# Subordination solution of the fractional diffusion equation

Consider a random walker with independent waits and jumps. The jumps are symmetric and have a finite variance, and the Laplace transform of the waiting-time density falls below 1 in proportion to $s^a$ as $s\to0$, with $0<a<1$. In the continuum limit this walker obeys a diffusion equation with a fractional time derivative of order $a$. The solution of that equation is an average of ordinary Gaussians over a random *operational time*, which measures the number of jumps made so far. From this average we obtain the profile of a spreading packet, its moments and its tails, and we evaluate them for holes in a model amorphous semiconductor.

## 1. Conventions and premises

A function and its transforms share one letter, and the argument tells them apart. The Laplace transform in time and the Fourier transform in space are

$$f(s)=\int_0^\infty e^{-st}f(t)\,dt,\qquad f(k)=\int_{-\infty}^{\infty}e^{ikx}f(x)\,dx .$$

Powers of a complex variable are taken on the principal branch, with the cut along the negative real axis. Euler's integral for the gamma function gives the Laplace pair

$$\frac{t^{b}}{\Gamma(1+b)}\;\longleftrightarrow\;s^{-1-b},\qquad b>-1. \tag{1}$$

The model is a continuous-time random walk with four premises.

1. The walker moves on an unbounded line. It starts at $x=0$ at time $t=0$, and its first wait begins at that moment. Walkers neither interact nor disappear.
2. Waits alternate with instantaneous jumps. The waiting times have the density $\psi(t)$, the jumps have the density $\lambda(x)$, and all waits and jumps are mutually independent.
3. The jumps are symmetric, so there is no drift, and they have a finite variance $\sigma^2$. Hence $\lambda(k)=1-\sigma^2k^2/2+o(k^2)$ as $k\to0$.
4. There are a time $\tau$ and an exponent $0<a<1$ such that

$$\psi(s)=1-(\tau s)^a+o(s^a)\qquad\text{as }s\to0. \tag{2}$$

The probability that a wait lasts longer than $t$ is $\Psi(t)=1-\int_0^t\psi(t')\,dt'$, with the transform $\Psi(s)=[1-\psi(s)]/s$. The mean waiting time is $\int_0^\infty\Psi(t)\,dt$, the limit of $\Psi(s)$ as $s\to0$. By (2), $\Psi(s)$ grows as $\tau^as^{a-1}$ in that limit, so the mean waiting time is infinite.

## 2. From the walk to the continuum limit

Let $Q_N(t)$ be the probability that the walker has made $N$ jumps by time $t$. This event requires $N$ completed waits followed by one that is still running. The waits are independent, so $Q_N$ is the convolution of $N$ factors $\psi$ with one factor $\Psi$, and its transform is the product

$$Q_N(s)=\frac{1-\psi(s)}{s}\,\psi(s)^N. \tag{3}$$

After $N$ independent jumps the position has the characteristic function $\lambda(k)^N$. The jumps are independent of the waits, so the position density $W$ of the walk follows by weighting with $Q_N$ and summing over $N$. For $s>0$ we have $|\psi(s)\lambda(k)|<1$, and the geometric series converges to the Montroll–Weiss formula

$$W(k,s)=\sum_{N=0}^{\infty}Q_N(s)\,\lambda(k)^N=\frac{1-\psi(s)}{s}\,\frac{1}{1-\psi(s)\lambda(k)}. \tag{4}$$

To define the continuum limit, multiply every jump by a small number $\epsilon$ and every wait by $\epsilon^{2/a}$. This is the same as viewing the original walk on lengths that grow as $1/\epsilon$ and times that grow as $\epsilon^{-2/a}$. The two transforms become

$$\psi(\epsilon^{2/a}s)=1-\epsilon^2(\tau s)^a+o(\epsilon^2),\qquad \lambda(\epsilon k)=1-\tfrac12\epsilon^2\sigma^2k^2+o(\epsilon^2).$$

In (4) the numerator is then $\epsilon^2\tau^as^{a-1}+o(\epsilon^2)$, and the denominator $1-\psi\lambda$ is $\epsilon^2(\tau^as^a+\sigma^2k^2/2)+o(\epsilon^2)$. Dividing both by $\epsilon^2\tau^a$ and letting $\epsilon\to0$ at fixed $k$ and $s$ gives

$$P(k,s)=\frac{s^{a-1}}{s^a+Kk^2},\qquad K=\frac{\sigma^2}{2\tau^a}. \tag{5}$$

We write $P(x,t)$ for the function with this transform. The generalized diffusion coefficient $K$ has the dimension of length squared divided by time to the power $a$. Two walks with the same $a$ and $K$ have the same limit, whatever the remaining details of $\psi$ and $\lambda$.

## 3. The fractional diffusion equation

Define the Caputo derivative of order $a$ by

$$D_t^af(t)=\frac{1}{\Gamma(1-a)}\,\frac{d}{dt}\int_0^t\frac{f(t')-f(0)}{(t-t')^{a}}\,dt'. \tag{6}$$

The integral, with its prefactor, is the convolution of $t^{-a}/\Gamma(1-a)$ and $f(t)-f(0)$. By (1) the first factor has the transform $s^{a-1}$, and the second has the transform $f(s)-f(0)/s$. For bounded $f$ the convolution vanishes at $t=0$, so the time derivative multiplies its transform by $s$. Therefore

$$D_t^af(t)\;\longleftrightarrow\;s^af(s)-s^{a-1}f(0).$$

Now multiply (5) by its denominator and rearrange:

$$s^aP(k,s)-s^{a-1}=-Kk^2P(k,s).$$

The left side is the transform of $D_t^aP$ for the initial value $P(k,t=0)=1$, which is the Fourier transform of $\delta(x)$. On the right, $-k^2$ is the Fourier image of $\partial_x^2$. Thus $P$ solves the fractional diffusion equation

$$D_t^aP(x,t)=K\,\frac{\partial^2P(x,t)}{\partial x^2},\qquad P(x,0)=\delta(x). \tag{7}$$

Conversely, transforming (7) gives a linear algebraic equation whose single solution is (5). The solution of (7) is therefore unique among the functions to which these transforms apply.

## 4. Subordination

### Separating space from time

For $s>0$ the denominator of (5) is positive, and its reciprocal can be written as the integral of an exponential:

$$P(k,s)=\int_0^\infty s^{a-1}e^{-us^a}\;e^{-Kk^2u}\,du. \tag{8}$$

The first factor in the integrand is free of $k$, and the second is free of $s$, so each can be inverted separately. The second is the Fourier transform of the Gaussian

$$G(x,u)=\frac{1}{\sqrt{4\pi Ku}}\exp\left(-\frac{x^2}{4Ku}\right), \tag{9}$$

which solves the ordinary diffusion equation $\partial_uG=K\partial_x^2G$ with $G(x,0)=\delta(x)$. The first defines a function $n(u,t)$ through its Laplace transform in $t$. The result is the **subordination formula**

$$\boxed{\;P(x,t)=\int_0^\infty n(u,t)\,G(x,u)\,du,\qquad n(u,s)=s^{a-1}e^{-us^a}.\;} \tag{10}$$

The operational time $u$ has the dimension of time to the power $a$. We show next that $n$ is a probability density in $u$. The integrals that lead from (10) back to (8) then converge absolutely, and Fubini's theorem justifies the exchange of their order.

### The weight is a probability density

A function is completely monotone if its successive derivatives alternate in sign, starting from a non-negative function. For $0<a<1$ the function $s^a$ is positive and its derivative $as^{a-1}$ is completely monotone. By the chain and product rules, $e^{-s^a}$ is then completely monotone too, and it equals 1 at $s=0$. Bernstein's theorem states that such a function is the Laplace transform of a probability distribution on the non-negative axis.

Call the corresponding random variable $Y$ and its cumulative distribution function $F_a$. Along the imaginary axis the modulus of $e^{-s^a}$ is $\exp[-|s|^a\cos(\pi a/2)]$, which decays faster than any power. Hence $Y$ has a smooth density $g_a=F_a'$, the one-sided stable density.

The scaled variable $t_u=u^{1/a}Y$ has a density with the transform $e^{-us^a}$. Its cumulative distribution function $F_a(t/u^{1/a})$ therefore has the transform $e^{-us^a}/s$. Since $n(u,s)=-\partial_u(e^{-us^a}/s)$, we find

$$n(u,t)=-\frac{\partial}{\partial u}F_a\!\left(\frac{t}{u^{1/a}}\right)=\frac{t}{a\,u^{1+1/a}}\,g_a\!\left(\frac{t}{u^{1/a}}\right)\ge0. \tag{11}$$

For the normalization, integrate the transform over $u$. This gives $\int_0^\infty s^{a-1}e^{-us^a}du=1/s$, the transform of the constant 1. So $n(u,t)$ is a probability density in $u$ at each $t>0$. As an average of normalized Gaussians with this weight, $P(x,t)$ is non-negative and normalized as well.

### What the operational time counts

In the scaled walk, assign the increment $\Delta u=\epsilon^2\tau^a$ to each jump, so that $N$ jumps correspond to $u=N\epsilon^2\tau^a$. As $\epsilon\to0$ at fixed $u$,

$$\psi(\epsilon^{2/a}s)^N=\left[1-s^a\Delta u+o(\Delta u)\right]^{u/\Delta u}\to e^{-us^a}.$$

Thus $t_u$ is the clock time needed to complete the waits that make up the operational time $u$. The prefactor in (3) becomes $s^{a-1}\Delta u$ to leading order, and so $Q_N(s)/\Delta u\to n(u,s)$. In the same limit $\lambda(\epsilon k)^N\to e^{-Kk^2u}$.

Formula (10) is therefore the continuum form of the sum over $N$ in (4). The Gaussian gives the position after a fixed number of jumps, and $n$ gives the distribution of that number at clock time $t$. In the units of the original walk, the number of jumps is $u/\tau^a$.

## 5. The profile of the packet

### Laplace transform in time

For $q>0$, direct integration over the two half-lines shows that $e^{-q|x|}$ has the Fourier transform $2q/(q^2+k^2)$. With $q=s^{a/2}/\sqrt K$, equation (5) reads $P(k,s)=(s^{a-1}/K)/(q^2+k^2)$. Its inverse Fourier transform is $s^{a-1}e^{-q|x|}/(2Kq)$, that is,

$$P(x,s)=\frac{s^{a/2-1}}{2\sqrt K}\exp\left(-\frac{|x|\,s^{a/2}}{\sqrt K}\right). \tag{12}$$

Apart from the factor $1/(2\sqrt K)$, this has the form of $n(u,s)$, with $a$ replaced by $a/2$ and $u$ replaced by $|x|/\sqrt K$. One special function therefore describes both $n$ and $P$.

### Scaling form

For $0<\nu<1$ and $z>0$, define the M-Wright function by the Bromwich integral

$$M_\nu(z)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}w^{\nu-1}\exp\left(w-zw^\nu\right)dw,\qquad c>0. \tag{13}$$

Substituting $w=st$ in the Laplace inversion integrals of $n(u,s)$ and $P(x,s)$ gives

$$n(u,t)=\frac{1}{t^a}\,M_a\!\left(\frac{u}{t^a}\right),\qquad P(x,t)=\frac{M_{a/2}(\xi)}{2\ell}, \tag{14}$$

where

$$\ell=\sqrt{Kt^a},\qquad \xi=\frac{|x|}{\ell}.$$

The packet keeps its shape while its width grows as $t^{a/2}$.

To obtain a series, bend the line in (13) into a Hankel contour that wraps around the negative real axis. No singularity is crossed, and $e^w$ controls the integrand on the left because $\nu<1$. Expand $\exp(-zw^\nu)$ in powers of $z$ and apply Hankel's formula, $(2\pi i)^{-1}\int e^ww^{-b}\,dw=1/\Gamma(b)$, to each term:

$$M_\nu(z)=\sum_{m=0}^\infty\frac{(-z)^m}{m!\,\Gamma(1-\nu-\nu m)}. \tag{15}$$

For $\nu=1/2$ the terms with odd $m$ vanish, since the gamma function has poles there. For $m=2j$ we use $\Gamma(1/2-j)=(-4)^j\,j!\,\sqrt\pi/(2j)!$, and the series sums to

$$M_{1/2}(z)=\frac{1}{\sqrt\pi}\sum_{j=0}^\infty\frac{(-z^2/4)^j}{j!}=\frac{e^{-z^2/4}}{\sqrt\pi}. \tag{16}$$

Setting $a=1$ in the expression for $P$ in (14) thus returns the Gaussian $G(x,t)$ of ordinary diffusion.

### The cusp at the origin

The first two terms of (15), with $\nu=a/2$, give

$$P(x,t)=\frac{1}{2\ell}\left[\frac{1}{\Gamma(1-a/2)}-\frac{\xi}{\Gamma(1-a)}+O(\xi^2)\right]. \tag{17}$$

Because $\xi$ contains $|x|$, the profile has a cusp at the starting point at every $t>0$. The slope jumps there by $-1/[Kt^a\,\Gamma(1-a)]$, so the right side of (7) contains the term $-\delta(x)\,t^{-a}/\Gamma(1-a)$. On the left side, the subtracted initial value in (6) produces the same term. The cusp is therefore required by the memory of the initial condition in the fractional derivative.

## 6. Moments and kurtosis

The moments of the operational time follow from its Laplace transform. For $m=0,1,2,\dots$,

$$\int_0^\infty u^m\,n(u,s)\,du=\frac{m!\;s^{a-1}}{(s^a)^{m+1}}=m!\;s^{-1-am},$$

and the pair (1) turns this into

$$\langle u^m\rangle=\frac{m!\;t^{am}}{\Gamma(1+am)}. \tag{18}$$

At fixed $u$ the Gaussian (9) has the variance $2Ku$. Its odd moments vanish, and its moment of order $2m$ is $(2m)!\,(Ku)^m/m!$. Averaging over $u$ according to (10) gives

$$\langle x^{2m}\rangle=\frac{(2m)!}{m!}\,K^m\langle u^m\rangle=\frac{(2m)!\,(Kt^a)^m}{\Gamma(1+am)}. \tag{19}$$

The cases $m=1$ and $m=2$ are

$$\langle x^2\rangle=\frac{2Kt^a}{\Gamma(1+a)},\qquad \langle x^4\rangle=\frac{24K^2t^{2a}}{\Gamma(1+2a)}. \tag{20}$$

The mean number of jumps is $\bar N=\langle u\rangle/\tau^a=(t/\tau)^a/\Gamma(1+a)$, so the first of these can be written $\langle x^2\rangle=\sigma^2\bar N$. Each jump adds $\sigma^2$ to the variance, and the spreading is subdiffusive because the number of jumps grows more slowly than $t$.

We define the kurtosis as $\kappa=\langle x^4\rangle/\langle x^2\rangle^2$, so that a Gaussian has $\kappa=3$. From (19) and (20),

$$\kappa=3\,\frac{\langle u^2\rangle}{\langle u\rangle^2}=\frac{6\,\Gamma(1+a)^2}{\Gamma(1+2a)}. \tag{21}$$

The first form shows that $\kappa/3-1$ is the relative variance of the operational time. The second form contains no $t$, so the packet does not approach a Gaussian as time passes.

The derivative of $\ln\kappa$ with respect to $a$ is twice the difference between the values of $\Gamma'/\Gamma$ at $1+a$ and at $1+2a$. It is negative, because $\ln\Gamma$ is strictly convex on the positive axis. Hence $\kappa$ falls monotonically from 6 as $a\to0$ to 3 as $a\to1$.

## 7. The tails

For large $\xi$ we evaluate (13) by the saddle-point method, with $z=\xi$ and $\nu=a/2$. The exponent is $\phi(w)=w-\xi w^\nu$. Its derivative $1-\nu\xi w^{\nu-1}$ vanishes on the positive real axis at

$$w_0=(\nu\xi)^{1/(1-\nu)},$$

where $\xi w_0^\nu=w_0/\nu$. Choose $c=w_0$ and write $w=w_0(1+iy)$ with real $y$. Then

$$M_\nu(\xi)=\frac{w_0^\nu}{2\pi}\int_{-\infty}^\infty(1+iy)^{\nu-1}e^{\phi}\,dy,\qquad \phi=w_0\left[1+iy-\frac{(1+iy)^\nu}{\nu}\right].$$

Along this line,

$$\frac{d}{dy}\,\mathrm{Re}\,\phi=-w_0\,|1+iy|^{\nu-1}\sin\left[(1-\nu)\arctan y\right],$$

which has the sign opposite to that of $y$. The modulus of $e^\phi$ thus has a single maximum, at $y=0$. Far from it, $\mathrm{Re}\,\phi$ falls in proportion to $-w_0|y|^\nu$. Since $w_0\to\infty$ as $\xi\to\infty$, the neighbourhood of $y=0$ determines the leading behaviour.

In the expansion about $y=0$ the linear terms cancel, leaving

$$\phi=-w_0\left[\frac{1-\nu}{\nu}+\frac{1-\nu}{2}\,y^2+O(y^3)\right].$$

The peak has a width of order $w_0^{-1/2}$. Within it the cubic term in $\phi$ is of order $w_0^{-1/2}$ and tends to zero, while $(1+iy)^{\nu-1}$ tends to 1. The remaining Gaussian integral equals $\sqrt{2\pi/[(1-\nu)w_0]}$, so

$$M_\nu(\xi)\simeq\frac{w_0^{\nu-1/2}}{\sqrt{2\pi(1-\nu)}}\exp\left(-\frac{1-\nu}{\nu}\,w_0\right).$$

Here $\simeq$ means that the ratio of the two sides tends to 1 as $\xi\to\infty$. Inserting $w_0$ and $\nu=a/2$ and using (14), we obtain

$$P(x,t)\simeq\frac{(a\xi/2)^{-(1-a)/(2-a)}}{2\ell\sqrt{\pi(2-a)}}\,\exp\left(-B\,\xi^{2/(2-a)}\right),\qquad B=\frac{2-a}{2}\left(\frac a2\right)^{a/(2-a)}. \tag{22}$$

The prefactor contributes a term of order $\ln\xi$ to the logarithm, which grows more slowly than the power of $\xi$ in the exponent. Hence

$$\ln(\ell P)\simeq-\frac{2-a}{2}\left(\frac a2\right)^{a/(2-a)}\xi^{2/(2-a)}. \tag{23}$$

For $0<a<1$ the power $2/(2-a)$ lies between 1 and 2. The tail therefore decays faster than an exponential and more slowly than any Gaussian. At $a=1$ the right side of (23) becomes $-\xi^2/4$, in agreement with (16).

Equations (5) to (23) describe the continuum limit of a walk that satisfies premises 1 to 4. In (22) and (23) the continuum limit is taken first, and $\xi\to\infty$ afterwards.

## 8. Illustration: a hole packet in a model amorphous semiconductor

### Trap model

Consider holes released at $x=0$ at $t=0$ in a model amorphous semiconductor film. The film is unbounded along $x$, with no electric field, no recombination and no interaction between holes. A hole waits in a trap, is released thermally, and moves instantly by a symmetric random step to another trap. At each capture, including the one at $t=0$, the trap depth $E\ge0$ is drawn independently from the assumed density $e^{-E/E_0}/E_0$.

The release rate at temperature $T$ is assumed to be $r=r_0\,e^{-E/k_BT}$, with an attempt rate $r_0$. For a given depth the wait has the density $re^{-rt}$, whose transform is $r/(s+r)$. Define $a=k_BT/E_0$ and take $E_0>k_BT$, so that $0<a<1$. Then $e^{-E/E_0}=(r/r_0)^a$, and the substitution $\eta=r/s$ gives

$$1-\psi(s)=\int_0^\infty\frac{e^{-E/E_0}}{E_0}\,\frac{s}{s+r}\,dE=a\left(\frac{s}{r_0}\right)^a\int_0^{r_0/s}\frac{\eta^{a-1}}{1+\eta}\,d\eta. \tag{24}$$

As $s\to0$ the last integral tends to the beta integral $\pi/\sin\pi a$. The model therefore satisfies premise 4, with

$$\tau=\frac{1}{r_0}\left(\frac{\pi a}{\sin\pi a}\right)^{1/a}. \tag{25}$$

### Parameters and width

We take $T$ = 300 K and assume $a$ = 0.5, which corresponds to $E_0$ = 51.7 meV. We also assume an attempt rate $r_0$ = 1.0 × 10¹² s⁻¹ and a root-mean-square step $\sigma$ = 1.0 nm. All the numbers below belong to this model. Equations (25) and (5) give $\tau$ = 2.47 ps and $K$ = 3.18 × 10⁵ nm²/√s.

We observe the packet at $t$ = 1 ms. For $a=1/2$ the last integral in (24) equals $2\arctan\sqrt{r_0/s}$, so the ratio of $1-\psi(s)$ to $(\tau s)^a$ is $(2/\pi)\arctan\sqrt{r_0/s}$. At $s=1/t$ this ratio falls short of 1 by 2.0 × 10⁻⁵.

The continuum solution gives the following values at that time.

| Quantity | Formula | Value |
|---|---|---|
| Scaling length $\ell$ | $\sqrt{Kt^a}$ | 100 nm |
| Root-mean-square displacement | $\ell\sqrt{2/\Gamma(1+a)}$ | 151 nm |
| Mean number of jumps $\bar N$ | $(t/\tau)^a/\Gamma(1+a)$ | 2.27 × 10⁴ |
| Kurtosis $\kappa$ | $3\pi/2$, from (21) | 4.71 |
| Relative standard deviation of the number of jumps | $\sqrt{\kappa/3-1}$ | 0.756 |

The width grows as $t^{1/4}$, so the root-mean-square displacement reaches twice the tabulated value at 16 ms.

### Shape

For $a=1/2$, equations (14) and (16) make the weight a half-Gaussian,

$$n(u,t)=\frac{1}{\sqrt{\pi t}}\exp\left(-\frac{u^2}{4t}\right),\qquad u\ge0.$$

Inserting this in (10) and substituting $u=v^2\sqrt t$ gives

$$\ell P(x,t)=\frac1\pi\int_0^\infty\exp\left(-\frac{v^4}{4}-\frac{\xi^2}{4v^2}\right)dv. \tag{26}$$

The tail formula (22) becomes

$$\ell P(x,t)\simeq\frac{(\xi/4)^{-1/3}}{\sqrt{6\pi}}\exp\left[-3\left(\frac\xi4\right)^{4/3}\right]. \tag{27}$$

The next table compares (26) and (27) with a normalized Gaussian of the same variance, also multiplied by $\ell$.

| $\xi$ | Distance (nm) | $\ell P$ from (26) | Tail formula (27) | Gaussian |
|---|---|---|---|---|
| 0 | 0 | 0.408 | – | 0.266 |
| 2 | 201 | 0.0806 | 0.0882 | 0.109 |
| 4 | 401 | 0.0110 | 0.0115 | 0.00767 |
| 6 | 602 | 0.00114 | 0.00117 | 9.12 × 10⁻⁵ |
| 8 | 803 | 9.36 × 10⁻⁵ | 9.53 × 10⁻⁵ | 1.85 × 10⁻⁷ |

The central value equals $1/[2\Gamma(3/4)]$, as (17) requires. The packet lies above the Gaussian at the centre, below it at $\xi=2$, and above it again at the three larger distances. The tail formula exceeds the integral by 9.4 % at $\xi=2$ and by 1.8 % at $\xi=8$.

Averaging Gaussians over the operational time gives the profile (26), which the figure shows for $a=1/2$ on a logarithmic scale, together with the tail formula (27) and the Gaussian of the same variance; in these scaled variables the curves are the same at every $t$. The profile crosses the Gaussian twice and then falls much more slowly, lying above it by a factor of 510 at $\xi=8$. The tail formula fails near the origin but approaches the profile from above as $\xi$ grows.

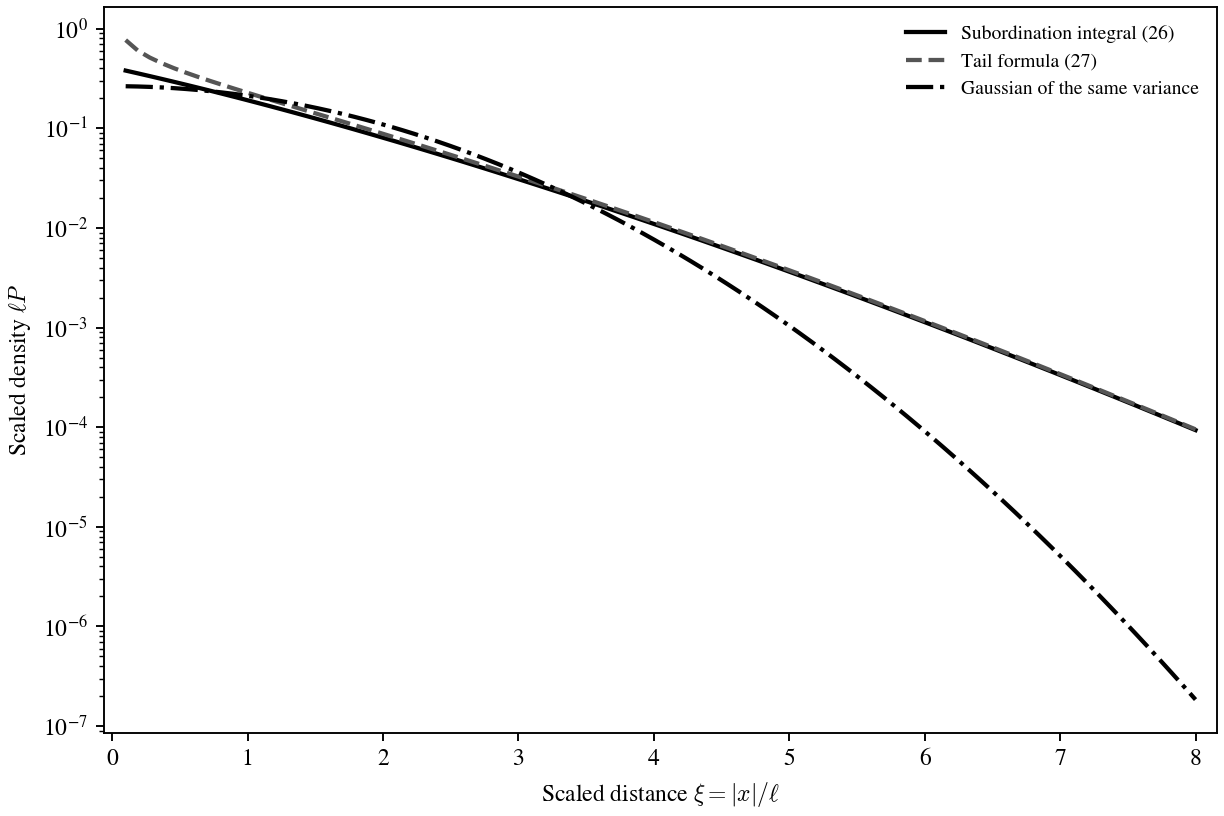

The fraction $f_L$ of holes farther than $L$ from the origin is also an average over operational time. For the Gaussian (9) that fraction is $\mathrm{erfc}(L/\sqrt{4Ku})$. Averaging with the half-Gaussian weight and setting $u=z\sqrt t$ gives

$$f_L=\frac{1}{\sqrt\pi}\int_0^\infty e^{-z^2/4}\,\mathrm{erfc}\left(\frac{L}{2\ell\sqrt z}\right)dz. \tag{28}$$

For $L$ = 600 nm, equation (28) gives $f_L$ = 0.00188. The Gaussian of the same variance gives $\mathrm{erfc}(L/\sqrt{2\langle x^2\rangle})$ = 6.86 × 10⁻⁵. After 1 ms the model packet thus has 27 times as many holes beyond this distance as an ordinary diffusing packet of the same root-mean-square width.